# Raman scattering: angular distribution, Stokes parameters, magic angle and finite aperture

## Statement

**Premises.** The scattering is weak and non-resonant. The molecules scatter independently and are randomly oriented in an optically isotropic medium. The band has a real symmetric Raman tensor $\alpha$ with the invariants

$$a=\tfrac13\operatorname{tr}\alpha,\qquad \gamma^2=\tfrac12\left[3\operatorname{tr}\alpha^2-(\operatorname{tr}\alpha)^2\right].$$

For real unit polarisation vectors $\mathbf e_0$ (incident) and $\mathbf e$ (scattered, transverse to the ray), the differential cross section is $45\langle(\mathbf e\cdot\alpha\,\mathbf e_0)^2\rangle K$. The brackets denote the average over orientations. The constant $K$ contains the frequency and population factors and is independent of direction and polarisation. We write

$$A=3\gamma^2,\qquad B=45a^2+\gamma^2,\qquad \rho=\frac{A}{A+B}=\frac{3\gamma^2}{45a^2+4\gamma^2}.$$

Since $a^2\ge0$ and $\gamma^2\ge0$, the depolarisation ratio $\rho$ lies between 0 and 3/4.

**One ray, with analyser.**

$$\frac{d\sigma}{d\Omega}(\mathbf e,\mathbf e_0)=K\left[A+B(\mathbf e\cdot\mathbf e_0)^2\right].\tag{1}$$

**Linear incident light, no analyser.** At an angle $\chi$ between the ray and the incident electric vector,

$$\frac{d\sigma}{d\Omega}=K\left[6\gamma^2+(45a^2+\gamma^2)\sin^2\chi\right].\tag{2}$$

**Natural incident light.** Let $\theta$ be the scattering angle. The Stokes parameters are normalised as cross sections, and $S_1$ is the component normal to the scattering plane minus the component in it. Then $S_2=S_3=0$ and

$$S_0=\frac K2\left[45a^2+13\gamma^2+(45a^2+\gamma^2)\cos^2\theta\right],\qquad S_1=\frac K2(45a^2+\gamma^2)\sin^2\theta.\tag{3}$$

**Total cross section and magic angle.** With $P_2(u)=(3u^2-1)/2$,

$$\sigma=\frac{8\pi}{3}K(3\cdot A+B),\qquad \frac{d\sigma}{d\Omega}=\frac{\sigma}{4\pi}\left[1-\frac{1-\rho}{1+2\rho}P_2(\cos\chi)\right].\tag{4}$$

At the magic angle $\chi_m=\arccos(1/\sqrt3)$ = 54.7°, the cross section without analyser equals $\sigma/4\pi$ for any $\rho$.

**Backscattering through an objective.** The further premises are these:

- The laser runs along the axis in a narrow beam, and its field in the sample is taken to be uniform and along $x$.
- The objective collects a circular cone of half-angle $\vartheta_m$ in a sample of refractive index $n$. The interfaces are flat and normal to the axis, so that $\mathrm{NA}=n\sin\vartheta_m$.
- The optics turn the field components in and normal to a ray's meridional plane into the radial and azimuthal components in the pupil. Transmission is the same for both components and for all rays, and no relative phase is added.
- The detector adds the power of all rays behind an analyser set along $x$ or $y$.

Let $J_X$ and $J_Y$ be the two signals, expressed as cross sections per unit solid angle averaged over the cone, and let $c=\cos\vartheta_m$. Then

$$J_X=K(A+Bp),\quad J_Y=K(A+Bq),\qquad p=\frac{5+2c+c^2}{8},\quad q=\frac{(1-c)^2}{24},\tag{5}$$

and the recorded ratio is

$$r=\frac{J_Y}{J_X}=\frac{\rho+(1-\rho)q}{\rho+(1-\rho)p}.\tag{6}$$

For any non-zero aperture, $r$ exceeds $\rho$.

## A wrong attempt: the recorded ratio taken for ρ

**The argument of this section is wrong, because it ignores the apparent rise of $\rho$ caused by the collection aperture.**

A model liquid stands in for cyclohexane and its 801 cm⁻¹ band, observed through an objective of NA = 0.9. The model has an assumed depolarisation ratio $\rho$ = 0.05 and an assumed refractive index $n$ = 1.4. The band position is a label and enters no formula, and all numerical results belong to the model. By Eq. (6) the instrument records $r$ = 0.0583. The aim is to recover $\rho$, $\gamma^2/a^2$ and $\sigma$ from the two signals.

**Line 1.** The laser is polarised along $x$. The analyser selects $\mathbf e=\hat{\mathbf x}$ in one setting and $\mathbf e=\hat{\mathbf y}$ in the other, so $(\mathbf e\cdot\mathbf e_0)^2$ is 1 or 0 for all the collected light.

**Line 2.** Equation (1) then gives $J_X=K(A+B)$ and $J_Y=KA$. The size of the cone drops out, and the depolarisation ratio is $\rho_w=r$ = 0.0583 (wrong).

**Line 3.** Solving the definition of $\rho$ for the invariants gives

$$\left(\frac{\gamma^2}{a^2}\right)_w=\frac{45r}{3-4r},$$

which is 0.948 (wrong).

**Line 4.** Since $K(3\cdot A+B)=J_X+2\cdot J_Y$ by line 2, Eq. (4) gives

$$\sigma_w=\frac{8\pi}{3}(J_X+2\cdot J_Y),$$

which is 9.35 times $J_X$ (wrong).

## The symptom

The ratio $\gamma^2/a^2$ is built from invariants of the molecular tensor, so it cannot depend on an iris in the collection path. Yet closing such an iris on the same model liquid changes the answer of line 3:

| Collection NA | Recorded $r$ | $\gamma^2/a^2$ from line 3 |
|---|---|---|
| 0.9 | 0.0583 | 0.948 |
| 0.6 | 0.0527 | 0.851 |
| 0.3 | 0.0506 | 0.814 |

A band with $a=0$ exposes the error without any change of aperture. It has $\rho=3/4$, the largest value that the premises allow, but at NA = 0.9 it is recorded with $r$ = 0.772. Line 3 then returns $a^2/\gamma^2=(3-4r)/(45r)$ = −0.00251, a negative value for the square of a real number.

At the other end of the range, a band with $\gamma=0$ has $\rho=0$ but is recorded with $r=q/p$ = 0.00256. The attempt assigns an anisotropy to a tensor that has none.

## The faulty line

The fault is in line 1; lines 2 to 4 follow correctly from it. The vector $\mathbf e$ of Eq. (1) is the polarisation of a ray **in the sample**, and it must be transverse to that ray. The analyser acts **behind the objective**, where the rays have been made parallel. Line 1 identifies these two directions, which is correct for the axial ray.

Take $z$ along the axis towards the objective. A collected ray has the direction

$$\mathbf k=(\sin\vartheta\cos\varphi,\ \sin\vartheta\sin\varphi,\ \cos\vartheta).$$

Its component $\mathbf k\cdot\hat{\mathbf x}=\sin\vartheta\cos\varphi$ is non-zero unless the ray lies in the $yz$ plane. For every other ray, $\hat{\mathbf x}$ is not a possible polarisation. In the model $\vartheta_m$ = 40.0°, so the cone contains rays with $\chi$ from 50.0° to 130.0°. Line 1 treats all of them as if $\chi=\pi/2$.

## The mended derivation

### Orientational average

The average $\langle\alpha_{ij}\alpha_{kl}\rangle$ is an isotropic tensor of rank four, symmetric in $i,j$ and in $k,l$. It therefore has the form

$$\langle\alpha_{ij}\alpha_{kl}\rangle=\lambda\,\delta_{ij}\delta_{kl}+\mu\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

Contracting with $\delta_{ij}\delta_{kl}$ and with $\delta_{ik}\delta_{jl}$ gives

$$9\lambda+6\mu=9a^2,\qquad 3\lambda+12\mu=\operatorname{tr}\alpha^2=3a^2+\tfrac23\gamma^2.$$

Hence $\mu=\gamma^2/15$ and $\lambda=a^2-2\gamma^2/45$, so that $45\mu=A$ and $45(\lambda+\mu)=B$. For two orthonormal polarisations $\mathbf e_1,\mathbf e_2$ transverse to the ray, the coherency matrix of the scattered light is

$$C_{st}=45\left\langle(\mathbf e_s\cdot\alpha\,\mathbf e_0)(\mathbf e_t\cdot\alpha\,\mathbf e_0)\right\rangle K=K\left[A\,\delta_{st}+B(\mathbf e_s\cdot\mathbf e_0)(\mathbf e_t\cdot\mathbf e_0)\right].\tag{7}$$

Its diagonal elements are Eq. (1).

### Angular distribution and magic angle

The vectors $\mathbf e_1,\mathbf e_2,\mathbf k$ form an orthonormal basis, so $(\mathbf e_1\cdot\mathbf e_0)^2+(\mathbf e_2\cdot\mathbf e_0)^2=1-\cos^2\chi$. The trace of Eq. (7) is then $K(2\cdot A+B\sin^2\chi)$, which is Eq. (2).

Substituting $\sin^2\chi=\tfrac23[1-P_2(\cos\chi)]$ gives

$$\frac{d\sigma}{d\Omega}=\tfrac23K\left[3\cdot A+B-B\,P_2(\cos\chi)\right].$$

The term in $P_2$ integrates to zero over the sphere, which leaves $\sigma$ as stated. The identity $B/(3\cdot A+B)=(1-\rho)/(1+2\rho)$ completes Eq. (4). The bracket in Eq. (4) equals 1 where $\cos^2\chi=1/3$, whatever the value of $\rho$.

### Stokes parameters

Natural light is an incoherent mixture, with equal weights, of polarisations normal to and in the scattering plane. Choose $\mathbf e_1$ normal to that plane and $\mathbf e_2$ in it. The projections $(\mathbf e_1\cdot\mathbf e_0,\ \mathbf e_2\cdot\mathbf e_0)$ are $(1,0)$ for the first incident polarisation and $(0,\cos\theta)$ for the second. Averaging Eq. (7) over the two gives

$$C_{11}=K\left(A+\tfrac12B\right),\qquad C_{22}=K\left(A+\tfrac12B\cos^2\theta\right),\qquad C_{12}=0.$$

With $4\cdot A+B=45a^2+13\gamma^2$, the sum $S_0=C_{11}+C_{22}$ and the difference $S_1=C_{11}-C_{22}$ are Eq. (3). The parameters $S_2$ and $S_3$ are proportional to the real and imaginary parts of $C_{12}$ and vanish.

### Average over the collection cone

The transverse unit vectors of the ray $\mathbf k$ are

$$\mathbf e_\vartheta=(\cos\vartheta\cos\varphi,\ \cos\vartheta\sin\varphi,\ -\sin\vartheta),\qquad \mathbf e_\varphi=(-\sin\varphi,\ \cos\varphi,\ 0).$$

The objective turns them into the radial and azimuthal directions of the pupil. The two analyser settings therefore select, in the sample,

$$\mathbf e_X=\cos\varphi\,\mathbf e_\vartheta-\sin\varphi\,\mathbf e_\varphi,\qquad \mathbf e_Y=\sin\varphi\,\mathbf e_\vartheta+\cos\varphi\,\mathbf e_\varphi.$$

With $u=\cos\vartheta$, the replacement for line 1 is

$$\mathbf e_X\cdot\hat{\mathbf x}=u\cos^2\varphi+\sin^2\varphi,\qquad \mathbf e_Y\cdot\hat{\mathbf x}=-(1-u)\sin\varphi\cos\varphi.\tag{8}$$

The square of the second projection has four lobes along the diagonals of the pupil. These carry the crossed signal of a band with $\gamma=0$.

Over $\varphi$, the means of $\cos^4\varphi$ and $\sin^4\varphi$ are 3/8, and the mean of $\sin^2\varphi\cos^2\varphi$ is 1/8. The squared projections thus average to $(3u^2+2u+3)/8$ and $(1-u)^2/8$. Since $d\Omega=du\,d\varphi$, the cone average is uniform in $u$ between $c$ and 1:

$$p=\frac1{1-c}\int_c^1\frac{3u^2+2u+3}{8}\,du=\frac{5+2c+c^2}{8},$$

$$q=\frac1{1-c}\int_c^1\frac{(1-u)^2}{8}\,du=\frac{(1-c)^2}{24}.$$

Inserting these averages in Eq. (1) proves Eq. (5), and dividing both signals by $K(A+B)$ gives Eq. (6). Line 2 of the attempt is the limit $c\to1$, in which $p\to1$ and $q\to0$.

Subtracting $\rho$ from Eq. (6) gives

$$r-\rho=\frac{(1-\rho)\left[q+\rho(1-p)\right]}{\rho+(1-\rho)p}.\tag{9}$$

For $0\le c<1$, both $q$ and $1-p=(1-c)(3+c)/8$ are positive, so $r>\rho$.

### Recovering the molecular quantities

The two equations (5) are linear in $KA$ and $KB$, and $p-q=(7+4c+c^2)/12$ is positive. Their solution is $KA=(pJ_Y-qJ_X)/(p-q)$ and $KB=(J_X-J_Y)/(p-q)$. Lines 2 and 4 are therefore replaced by

$$\rho=\frac{pr-q}{1-q-(1-p)r},\qquad \sigma=\frac{8\pi}{3}\,\frac{(1-3q)J_X+(3p-1)J_Y}{p-q}.\tag{10}$$

Line 3 holds with this $\rho$ in place of $r$.

### The magic angle with a finite cone

Let a circular cone have its axis at an angle $\chi_0$ from the incident field. By the addition theorem for Legendre polynomials, the mean of $P_2(\cos\chi)$ around that axis is $P_2(\cos\chi_0)P_2(u)$. The mean of $P_2(u)$ between $c$ and 1 is $c(1+c)/2$. The signal without analyser is then

$$\overline{\frac{d\sigma}{d\Omega}}=\frac{\sigma}{4\pi}\left[1-\frac{1-\rho}{1+2\rho}\,\frac{c(1+c)}{2}\,P_2(\cos\chi_0)\right].\tag{11}$$

A cone centred on the magic angle gives $\sigma/4\pi$ for any $\rho$ and any aperture. The backscattering objective has $\chi_0=\pi/2$, where Eq. (11) equals $J_X+J_Y$ and depends on both.

## Size of the error

For the model at NA = 0.9, the cone has $c$ = 0.766, $p$ = 0.890 and $q$ = 0.00228.

| Quantity | Wrong attempt | Mended, from Eq. (10) | Relative error (%) |
|---|---|---|---|
| $\rho$ | 0.0583 | 0.0500 | +16.5 |
| $\gamma^2/a^2$ | 0.948 | 0.804 | +17.9 |
| $\sigma/J_X$ | 9.35 | 10.3 | −9.12 |

The mended ratio is the assumed one. The attempt underestimates the total cross section for every allowed $\rho$, because Eqs. (4) and (5) give

$$\frac{\sigma_w}{\sigma}=1-\frac{1-\rho}{1+2\rho}\,\frac{(1-c)(7+5c)}{24}.$$

The bracket in Eq. (9) separates two causes of the rise. The term $q$ = 0.00228 is light that enters the crossed channel. The term $\rho(1-p)$ = 0.00551 comes from the weakening of the parallel channel and is the larger of the two in the model. They are equal at $\rho=(1-c)/[3(3+c)]$ = 0.0207; for smaller $\rho$ the term $q$ is the larger.

Towards small $\rho$ the curves of the relative error $(r-\rho)/\rho$ become parallel straight lines on logarithmic axes, because the term $q$ takes over and the error grows as $1/\rho$. They are drawn for NA = 0.9, 0.6 and 0.3 at $n$ = 1.4, and the vertical line marks where the two causes are equal for NA = 0.9. Closing the iris lowers the error at every $\rho$ and moves the steep rise to smaller $\rho$.

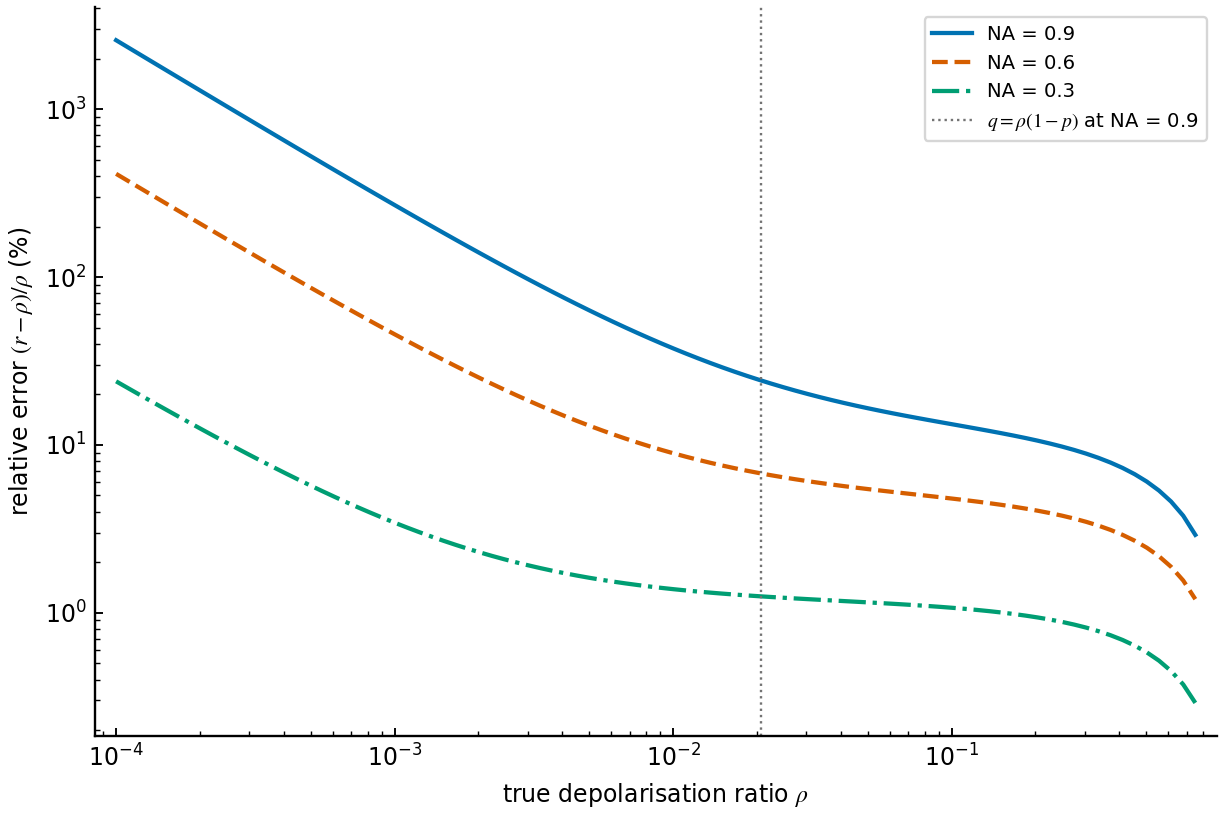

Dividing Eq. (9) by $\rho$ gives the relative error

$$\frac{r-\rho}{\rho}=\frac{(1-\rho)\,(q/\rho+1-p)}{p+\rho(1-p)}.$$

As $\rho$ decreases, the numerator grows and the denominator shrinks, so the relative error increases, and it diverges as $\rho\to0$. For further assumed values of $\rho$, with the same objective and refractive index:

| True $\rho$ | Recorded $r$ | Relative error (%) |
|---|---|---|
| 0.01 | 0.0138 | +37.6 |
| 0.05 | 0.0583 | +16.5 |
| 0.2 | 0.221 | +10.7 |
| 3/4 | 0.772 | +2.91 |